# Basis-set convergence of singlet and triplet pair energies

A basis that resolves electron motion down to a length proportional to $1/X$ leaves an error proportional to $X^{-3}$ in a singlet pair energy and to $X^{-5}$ in a triplet pair energy. The two powers follow from the behaviour of the pair function where the electrons meet. The derivation below also gives the prefactors for a central field and evaluates them for the 1s2s states of Li$^+$.

## Premises and conventions

Atomic units are used: lengths are in $a_0$ and energies in $E_\mathrm h$. Fourier transforms are defined by $\hat f(\mathbf q)=\int e^{-i\mathbf q\cdot\mathbf r}f(\mathbf r)\,d^3r$. The pair coordinates are
$$\mathbf r=\mathbf r_1-\mathbf r_2,\qquad \mathbf R=\tfrac12(\mathbf r_1+\mathbf r_2),$$
with unit Jacobian, and $r=|\mathbf r|$ is the interelectronic distance.

**Premise 1: second order.** The Hamiltonian is $H_0+W$, where $H_0$ contains the kinetic energies and a one-electron potential, and $W=1/r$. The zeroth-order spatial function $\Phi(\mathbf r_1,\mathbf r_2)$ is real, normalised and nondegenerate within its symmetry. With $Q=1-|\Phi\rangle\langle\Phi|$, the second-order energy is
$$E^{(2)}=-\langle\Phi|WQ(H_0-E_0)^{-1}QW|\Phi\rangle .$$
The potential in $H_0$ is independent of spin, so a singlet has $\Phi$ even in $\mathbf r$ and a triplet has $\Phi$ odd in $\mathbf r$.

**Premise 2: local high-momentum limit.** The components missing from a large basis are described at each $\mathbf R$ by plane waves $e^{i\mathbf q\cdot\mathbf r}$ with large $q$. For them the relative kinetic energy replaces $H_0-E_0$, the projector $Q$ is replaced by 1, and $\Phi$ is replaced by its lowest nonvanishing Taylor term in $\mathbf r$. The results are the leading terms of this limit.

**Premise 3: uniform refinement.** The basis with cardinal number $X$ contains the component $\mathbf q$ at $\mathbf R$ if $\mathbf q/X$ lies in a region $D(\mathbf R)$. This region does not depend on $X$, contains a ball around the origin, and is unchanged under $\mathbf q\to-\mathbf q$. The last condition is needed because $e^{i\mathbf q\cdot(\mathbf r_1-\mathbf r_2)}$ gives momentum $\mathbf q$ to one electron and $-\mathbf q$ to the other.

The basis-set error is $\Delta E(X)=E^{(2)}(X)-E^{(2)}(\infty)$. A positive value means that the finite basis gives too high an energy.

## The two cusps

The kinetic energy separates as
$$-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2=-\nabla_{\mathbf r}^2-\tfrac14\nabla_{\mathbf R}^2 .$$
The relative part acting on $e^{i\mathbf q\cdot\mathbf r}$ gives $q^2$. The first-order function $\psi_1$ therefore obeys, to leading order near $r=0$,
$$-\nabla_{\mathbf r}^2\psi_1=-\frac{\Phi}{r}.$$

For a singlet, the lowest Taylor term is the constant $\Phi(\mathbf R,\mathbf R)$, which is assumed not to vanish for all $\mathbf R$. Since $\nabla^2 r=2/r$, the cusp solution is $\psi_1=\tfrac12 r\,\Phi(\mathbf R,\mathbf R)$. Zeroth and first order together give
$$\Phi(\mathbf R,\mathbf R)\left(1+\tfrac12 r\right).$$

For a triplet, the constant vanishes by antisymmetry. The lowest term is $\mathbf r\cdot\mathbf G(\mathbf R)$ with $\mathbf G=\nabla_{\mathbf r}\Phi|_{\mathbf r=0}$, and $\mathbf G$ is assumed not to vanish for all $\mathbf R$. For a Cartesian component $z$ of $\mathbf r$,
$$\nabla^2(zr)=z\nabla^2r+2\,\frac{\partial r}{\partial z}=\frac{2z}{r}+\frac{2z}{r}=\frac{4z}{r}.$$
Hence $\psi_1=\tfrac14 r\,(\mathbf r\cdot\mathbf G)$, and the two orders together give
$$\mathbf r\cdot\mathbf G\left(1+\tfrac14 r\right).$$

The nonanalytic term is thus of first degree in $r$ for the singlet and of second degree for the triplet. This extra degree is the source of the faster convergence.

## Amplitudes at large momentum

The transform of $1/r$ follows with a factor $e^{-br}$ that makes the integral converge:
$$\int\frac{e^{-br}}{r}e^{-i\mathbf q\cdot\mathbf r}d^3r=\frac{4\pi}{q}\int_0^\infty e^{-br}\sin(qr)\,dr=\frac{4\pi}{q^2+b^2}\;\xrightarrow{\,b\to0\,}\;\frac{4\pi}{q^2}.$$
Multiplication by a component of $\mathbf r$ becomes $i$ times the derivative with respect to the same component of $\mathbf q$. The two source terms $W\Phi$ therefore transform into
$$\hat S_S=\frac{4\pi}{q^2}\,\Phi(\mathbf R,\mathbf R),\qquad
\hat S_T=i\,\mathbf G\cdot\nabla_{\mathbf q}\frac{4\pi}{q^2}=-\frac{8\pi i\,\mathbf q\cdot\mathbf G}{q^4}.$$
Dividing by $-q^2$ gives the first-order amplitudes
$$\hat\psi_S=-\frac{4\pi}{q^4}\,\Phi(\mathbf R,\mathbf R),\qquad \hat\psi_T=\frac{8\pi i\,\mathbf q\cdot\mathbf G}{q^6}.$$
The singlet amplitude falls as $q^{-4}$. The triplet amplitude falls as $q^{-5}$ along any fixed direction that is not perpendicular to $\mathbf G$.

## The powers of $X$

The operator $-\nabla_{\mathbf r}^2$ is diagonal in the plane waves. A truncated basis therefore omits exactly the components outside $XD(\mathbf R)$ from the local second-order expression and leaves the retained components unchanged. Parseval's theorem gives
$$\Delta E=\int d^3R\int_{\mathbf q\notin XD(\mathbf R)}\frac{d^3q}{(2\pi)^3}\,\frac{|\hat S|^2}{q^2}.$$
The sign is positive because the omitted contributions to $E^{(2)}$ are negative. Inserting the sources yields
$$\Delta E_S=\int d^3R\,\Phi(\mathbf R,\mathbf R)^2\int_{\mathbf q\notin XD}\frac{d^3q}{(2\pi)^3}\frac{16\pi^2}{q^6},$$
$$\Delta E_T=\int d^3R\int_{\mathbf q\notin XD}\frac{d^3q}{(2\pi)^3}\frac{64\pi^2(\mathbf q\cdot\mathbf G)^2}{q^{10}}.$$

Now substitute $\mathbf q=X\mathbf t$. The domain becomes $\mathbf t\notin D$, which does not contain $X$. The volume element supplies $X^3$. The singlet integrand supplies $X^{-6}$, and the triplet integrand supplies $X^{2-10}=X^{-8}$. Therefore
$$\boxed{\Delta E_S=A_S\,X^{-3},\qquad \Delta E_T=A_T\,X^{-5}.}$$
The shape of $D$ affects the prefactors and leaves the exponents unchanged.

## Principal expansion in a central field

Consider a total S state built from s orbitals, and write
$$\Phi(\mathbf r_1,\mathbf r_2)=\frac{g(r_1,r_2)}{4\pi r_1r_2}.$$
At distance $R$ from the nucleus, let $q_r$ and $q_\perp$ be the radial and transverse momenta. Define
$$\nu=Rq_r,\qquad \lambda=Rq_\perp=l+\tfrac12 .$$
The second relation assigns a classical angular momentum to the quantum number $l$. A separate calculation below confirms the resulting prefactors in the limit of complete radial functions.

Let the radial functions cover a window $r_a<R<r_b$ of logarithmic length $\Lambda=\ln(r_b/r_a)$. In the variable $\ln R$ the local wavenumber is $\nu$, and standing waves have $\nu_k=\pi k/\Lambda$ with $k=1,2,\dots$. Assign the principal number $n=l+k$ and keep all functions with $n\le X$. The retained region is $l+\Lambda|\nu|/\pi\le X$. Replacing $l$ by $\lambda$ shifts $X$ by $\tfrac12$, which leaves the leading power unchanged. Thus
$$\lambda+c|\nu|\le X,\qquad c=\frac{\Lambda}{\pi}.$$
This has the form of Premise 3. Each shell contains $n^2$ spatial orbitals, so
$$N=\sum_{n=1}^{X}n^2=\frac{X(X+1)(2X+1)}6\simeq\frac{X^3}{3}.$$
In terms of basis size, the singlet error is proportional to $N^{-1}$ and the triplet error to $N^{-5/3}$. Energies here refer to the part of the pair inside the window; the part outside it is not reduced by raising $X$.

### Radial factors

For the singlet, $g(R,R)$ enters directly. For the triplet, put $r_1=R+s/2$ and $r_2=R-s/2$, so that $g\simeq s\,w(R)$. Since $s\simeq\hat{\mathbf R}\cdot\mathbf r$, one has $\mathbf G=\hat{\mathbf R}\,w/(4\pi R^2)$. Define
$$J_S=\int R\,g(R,R)^2dR,\qquad J_T=\int R^3w(R)^2dR .$$
The momentum variables change according to
$$d^3q=\frac{2\pi\lambda\,d\lambda\,d\nu}{R^3},\qquad q^2=\frac{\lambda^2+\nu^2}{R^2}.$$
Collecting all factors of $R$ and $\pi$ gives
$$\Delta E_S=\frac{J_S}{\pi}\iint\frac{\lambda\,d\lambda\,d\nu}{(\lambda^2+\nu^2)^3},\qquad
\Delta E_T=\frac{4J_T}{\pi}\iint\frac{\lambda\nu^2\,d\lambda\,d\nu}{(\lambda^2+\nu^2)^5},$$
where both integrals run over $\lambda>0$ and $\lambda+c|\nu|>X$.

### Truncation factors

Set $\lambda=\rho\cos\varphi$ and $\nu=\rho\sin\varphi$. The lower limit of $\rho$ is $X/(\cos\varphi+c|\sin\varphi|)$. The radial integrals of $\rho^{-4}$ and $\rho^{-6}$ then give
$$\Delta E_S=\frac{J_S}{X^3}\,\frac{2}{3\pi}\int_0^{\pi/2}\cos\varphi\,(\cos\varphi+c\sin\varphi)^3d\varphi,$$
$$\Delta E_T=\frac{J_T}{X^5}\,\frac{8}{5\pi}\int_0^{\pi/2}\cos\varphi\sin^2\!\varphi\,(\cos\varphi+c\sin\varphi)^5d\varphi .$$
Expanding the binomials and integrating each product of sines and cosines yields $\Delta E_S=a(c)J_SX^{-3}$ and $\Delta E_T=b(c)J_TX^{-5}$, with
$$a(c)=\frac18+\frac{c}{2\pi}+\frac{c^2}{8}+\frac{c^3}{6\pi},$$
$$b(c)=\frac1{32}+\frac{c}{3\pi}+\frac{3c^2}{16}+\frac{2c^3}{3\pi}+\frac{5c^4}{32}+\frac{c^5}{5\pi}.$$

Setting $c=0$ in the truncation condition removes the radial restriction. It describes a partial-wave expansion with complete radial functions for $l\le X-1$, and its factors are $a(0)=1/8$ and $b(0)=1/32$.

## Confirmation from partial waves

The case $c=0$ can be solved without assigning $\lambda$ to a transverse momentum. The Legendre expansion of the repulsion is
$$\frac1r=\sum_l\frac{r_<^l}{r_>^{l+1}}P_l(\cos\theta_{12}),\qquad
\frac{r_<^l}{r_>^{l+1}}=\frac{e^{-\lambda|\ln(r_1/r_2)|}}{\sqrt{r_1r_2}}\simeq\frac{e^{-\kappa|s|}}{R},\qquad\kappa=\frac{\lambda}{R}.$$
For reduced radial functions at large $l$, the relative radial kinetic energy and the centrifugal energy give the operator $-\partial_s^2+\kappa^2$. Apart from the factor $-g(R,R)/R$ or $-w/R$, the channel functions obey
$$(-\partial_s^2+\kappa^2)h_S=e^{-\kappa|s|},\qquad(-\partial_s^2+\kappa^2)h_T=s\,e^{-\kappa|s|}.$$
Their decaying solutions are
$$h_S=\frac{1+\kappa|s|}{2\kappa^2}e^{-\kappa|s|},\qquad h_T=\frac{s+\kappa s|s|}{4\kappa^2}e^{-\kappa|s|}.$$
The first has zero slope at $s=0$, and the second is odd with a continuous slope, so neither produces a spurious delta function. Direct integration gives
$$\int_{-\infty}^{\infty}e^{-\kappa|s|}h_S\,ds=\frac{3}{4\kappa^3},\qquad
\int_{-\infty}^{\infty}s\,e^{-\kappa|s|}h_T\,ds=\frac{5}{16\kappa^5}.$$
The angular average of $P_l^2$ is $1/(2l+1)=1/(2\lambda)$. Including the two factors $1/R$ gives the energy increments
$$E_l^S=-\frac{3J_S}{8(l+\frac12)^4},\qquad E_l^T=-\frac{5J_T}{32(l+\frac12)^6}.$$
At leading order, the sums over omitted channels $l\ge X$ are
$$\sum_{l\ge X}(l+\tfrac12)^{-4}\simeq\int_X^\infty\lambda^{-4}d\lambda=\frac1{3X^3},\qquad
\sum_{l\ge X}(l+\tfrac12)^{-6}\simeq\frac1{5X^5}.$$
The errors are $J_S/(8X^3)$ and $J_T/(32X^5)$, in agreement with $a(0)$ and $b(0)$.

## Spin components and extrapolation

In a closed shell at second order, the correlation energy is a sum over occupied pairs with a spin-free pair operator. Take two different occupied orbitals $i$ and $j$. Their triplet has three components of equal energy $e_T$. The components $M_S=\pm1$ are the $\alpha\alpha$ and $\beta\beta$ pairs. The two determinants with one $\alpha$ and one $\beta$ electron span the same space as the singlet and the $M_S=0$ triplet. The trace of the pair operator in this space is independent of the choice of orthonormal functions, so the opposite-spin contribution is $e_S+e_T$. A doubly occupied orbital contributes a singlet pair.

Let $E_S$ be the sum of all singlet energies and $E_T$ the sum of all triplet energies with their multiplicity 3 included. Then
$$E_{\mathrm{OS}}=E_S+\tfrac13E_T,\qquad E_{\mathrm{SS}}=\tfrac23E_T .$$
With total prefactors $A_S$ and $A_T$ defined in the same way, the errors are
$$\Delta E_{\mathrm{OS}}=A_SX^{-3}+\tfrac13A_TX^{-5},\qquad \Delta E_{\mathrm{SS}}=\tfrac23A_TX^{-5}.$$
The same-spin energy has the triplet exponent, whereas the opposite-spin energy contains both powers.

If an energy follows $E_X=E_\infty+AX^{-p}$, elimination of $A$ between cardinal numbers $X$ and $Y$ gives
$$E_\infty=\frac{X^pE_X-Y^pE_Y}{X^p-Y^p},$$
with $p=3$ for singlets and $p=5$ for triplets. Using $p=3$ for a triplet leaves the error
$$A_T\frac{X^{-2}-Y^{-2}}{X^3-Y^3}=-A_T\frac{X+Y}{X^2Y^2(X^2+XY+Y^2)}.$$
The result lies below the limit. For $X=2Y$, its error is $-24/7$ times the error of the unextrapolated energy at $X$.

## Numerical illustration: 1s2s states of Li$^+$

Take $H_0$ to be the bare-nucleus Hamiltonian with $Z=3$. The normalised radial orbitals $P=r\,R_{nl}$ are
$$P_1=2Z^{3/2}r\,e^{-Zr},\qquad P_2=\frac{Z^{3/2}}{\sqrt2}\,r\left(1-\frac{Zr}{2}\right)e^{-Zr/2}.$$
The singlet and triplet have
$$g_\pm(r_1,r_2)=\frac{P_1(r_1)P_2(r_2)\pm P_2(r_1)P_1(r_2)}{\sqrt2}.$$
For the singlet, $g_+(R,R)=\sqrt2P_1P_2$. With $x=ZR$,
$$J_S=4\int_0^\infty x^5\left(1-\frac x2\right)^2e^{-3x}dx=\frac{80}{729}.$$
For the triplet, expansion in $s$ gives
$$w=\frac{P_1'P_2-P_1P_2'}{\sqrt2}=\frac{Z^2x^3}{4}e^{-3x/2},\qquad
J_T=\frac1{16}\int_0^\infty x^9e^{-3x}dx=\frac{280}{729}.$$
The nuclear charge cancels from both integrals. The partial-wave errors are therefore
$$\Delta E_S=\frac{10}{729}X^{-3}E_\mathrm h,\qquad \Delta E_T=\frac{35}{2916}X^{-5}E_\mathrm h,$$
where the triplet value applies to each $M_S$ component. The numerical prefactors are 0.0137 $E_\mathrm h$ and 0.0120 $E_\mathrm h$.

For the principal expansion, let the model window extend from an assumed $r_a=0.03$ Å to an assumed $r_b=2$ Å. Then $c=1.34$, $a(c)=0.688$ and $b(c)=1.79$. The fraction of $J_S$ outside the window is 8.2 × 10⁻⁵, and the corresponding fraction of $J_T$ is smaller. The full-range integrals are used in the table, which lists the leading-term errors in meV.

| $X$ | $N$ | Singlet, partial wave | Triplet, partial wave | Singlet, principal | Triplet, principal |
|---:|---:|---:|---:|---:|---:|
| 5 | 55 | 2.99 | 0.105 | 16.4 | 5.97 |
| 10 | 385 | 0.373 | 0.00327 | 2.05 | 0.187 |
| 20 | 2870 | 0.0467 | 1.02 × 10⁻⁴ | 0.257 | 0.00583 |

The column $N$ applies to the principal expansion. Each doubling of $X$ divides the singlet error by 8 and the triplet error by 32. Applying the cubic extrapolation to the last two principal triplet energies leaves an error of −0.0200 meV, whereas the formula with $p=5$ removes the leading error completely.

The plot below shows the leading-term errors of the 1s2s states against $X$, with the window of the principal expansion fixed from 0.03 Å to 2 Å. In both expansions the triplet error falls more steeply than the singlet error. The principal error exceeds the partial-wave error by a constant factor, 5.50 for the singlet and 57.1 for the triplet, which appears as a constant vertical distance on the logarithmic energy scale.

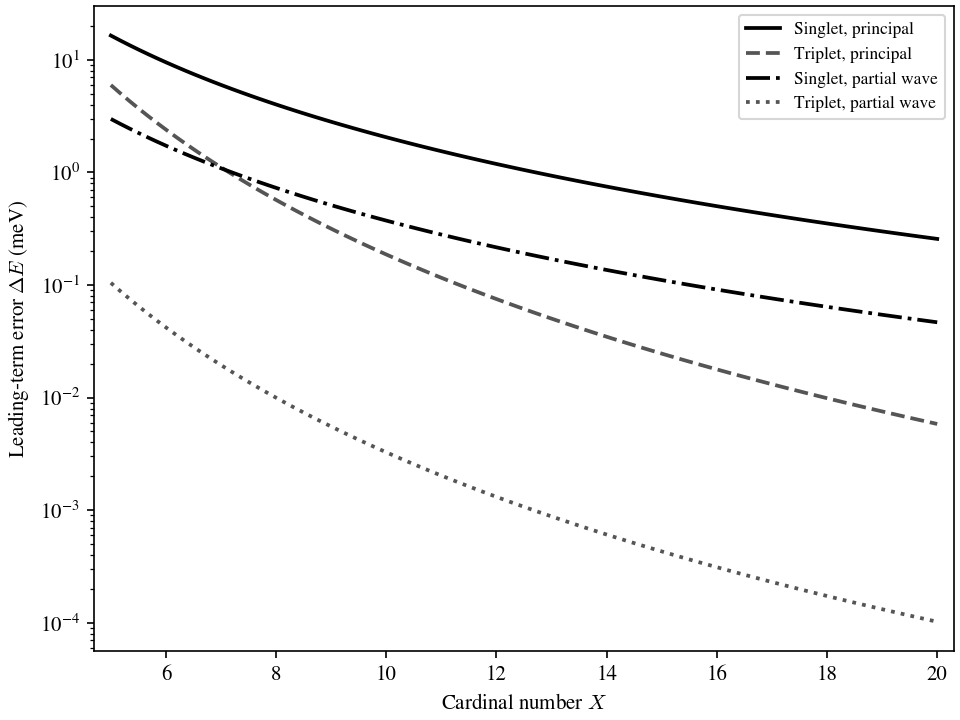

